Follow one electron through the second pass of a self-consistent Kohn–Sham calculation. The solid is a model: flat layers 4.3 bohr apart, with local exchange and no correlation. The first pass began with the electrons spread uniformly and ended with the density shown by the dots. That density changes the potential our electron now meets.

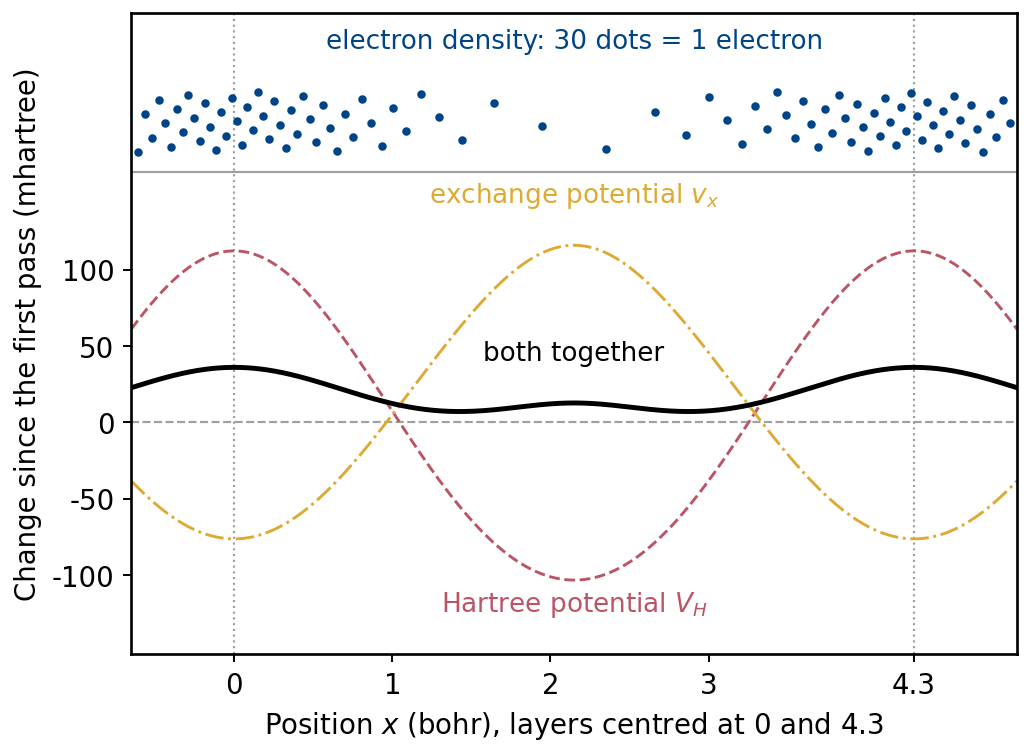

**1. The electron starts at a layer centre and moves halfway to the next. Does the change in potential help it or hinder it?**

It helps, weakly. Along this path the red dashed curve falls by about 215 mhartree, because the electron leaves a region crowded with others. The yellow curve climbs by about 190, because exchange lowers the potential most where the density is high. Nearly nine-tenths of the Hartree push is cancelled. The black curve at the two ends of the path shows what remains: a small net drop, directed out of the layer.

**2. Does the net push point outwards all the way?**

No. Follow the black curve from the left dotted line: it reaches a shallow dip before the halfway point, then rises. On that last stretch exchange wins, and the push is back towards the layer.

The reason lies in how each potential responds to the density $\rho$. The Hartree potential $V_H$ obeys Poisson's equation, which smooths the density's structure. The exchange potential is local, $v_x=-(3\rho/\pi)^{1/3}$, so its response to a small density change grows as $\rho^{-2/3}$. Halfway between layers, where the dots are sparsest, $\rho$ is about one-sixth of its mean, making the response roughly $6^{2/3}\approx3.3$ times that at the mean density. If the response were held at its mean-density value, Hartree would win there too, and the central bump would become a valley.

**3. How far does the electron's energy level rise in this pass?**

To first order, the rise is the black curve averaged over the electron's own density. The dots supply the weights, since all the electrons here share the same density profile. From a layer centre to the halfway point there are 30 dots, about 23 of them within the first bohr. They crowd towards the high end of the curve, so take 28 mhartree as their average; for the other seven take 9. Then

$$\Delta\varepsilon\approx\frac{23\times28+7\times9}{30}\approx24\ \text{mhartree}.$$

Full diagonalisation also gives 24. First-order theory works because the next level at the same wavevector lies about 780 mhartree higher, so this small change hardly reshapes the orbital.

**4. The level has risen. How much of that rise can move the electron, and would the cycle still settle if exchange did not respond?**

A uniform shift raises the level but leaves the orbital alone. The black curve contains such a shift: it stays above zero throughout, with a mean of 17 mhartree. This comes entirely from exchange, since the mean of $V_H$ is set to zero. The cube root is concave, so gathering a fixed number of electrons into layers lowers the average of $\rho^{1/3}$ and makes the average $v_x$ less negative.

Only the variation about the mean can move charge. Its main part is a cosine with the layer spacing as its period, whose amplitude is close to half the difference between the layer centre and the halfway point:

- both potentials together: $(36-13)/2\approx12$ mhartree;
- Hartree alone: $(112+103)/2\approx108$ mhartree.

With both acting, the electron spills slightly out of the layer, and the density at the layer centre falls by about 1%. The overall mismatch between the density entering a pass and the one leaving it drops to about one-sixtieth of its first-pass value.

If exchange stayed frozen, the driving cosine would be nine times larger. Linear response then suggests a mismatch of about $9/60$, or one-seventh, of the first. That is still a reduction, so the cycle should settle even when each new density is accepted in full. In this model, the cancellation between red and yellow buys speed; convergence itself does not appear to depend on it.